# Two shortcuts to a relaxation rate

Walkers diffuse freely between a reflecting wall at $x=0$ and a sink at $x=W=1$ nm, with $D=1$ nm²/ns. Each walker that reaches the sink restarts at once at the source, $x=a$. How fast does the population settle into its steady state? This model can be solved exactly, so it can test two shortcuts meant for harder problems.

The first starts from the passage times without recycling, whose density is $\sum_k c_k e^{-\lambda_k t}$. It keeps only the second term and estimates the rate as $\lambda_2-c_2$. The second ignores the source and turns the sink into a reflecting wall.

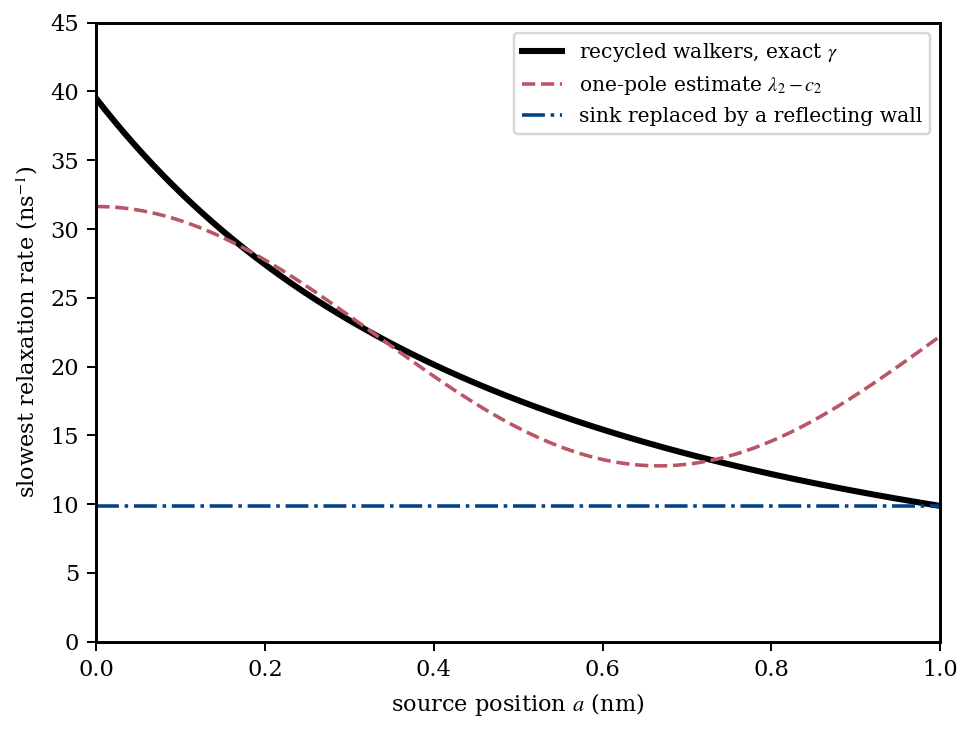

Start at the right edge, where the black curve meets the dash-dotted line. Take any average over the walkers, as a function of their starting point $x$, and let $v(x)$ be the part that decays at a single rate. Then $v(a)=v(W)$, because a walker started at the sink is moved at once to the source. As $a\to W$, this condition becomes $v'(W)=0$, which is a reflecting wall. The second shortcut is then exact.

Now follow the dashed curve back from the right edge to the other place where it has the same height. It lies on the black curve there, at $a=W/3$. At both places $c_2=0$, so the estimate is simply $\lambda_2$, yet it is right at one and more than a factor of two too high at the other. At $a=W/3$ the second mode without recycling, $v=\cos(3\pi x/2W)$, is zero at the source as well as at the sink. It already satisfies $v(a)=v(W)$, so its rate survives recycling. Near the sink, every single amplitude $c_k$ becomes small, but the many discarded terms together do not.

To choose between the shortcuts, look to the right of the last crossing for the source position where the black curve runs midway between the other two. With the source to the left of it, keep the single term; to the right, close the box.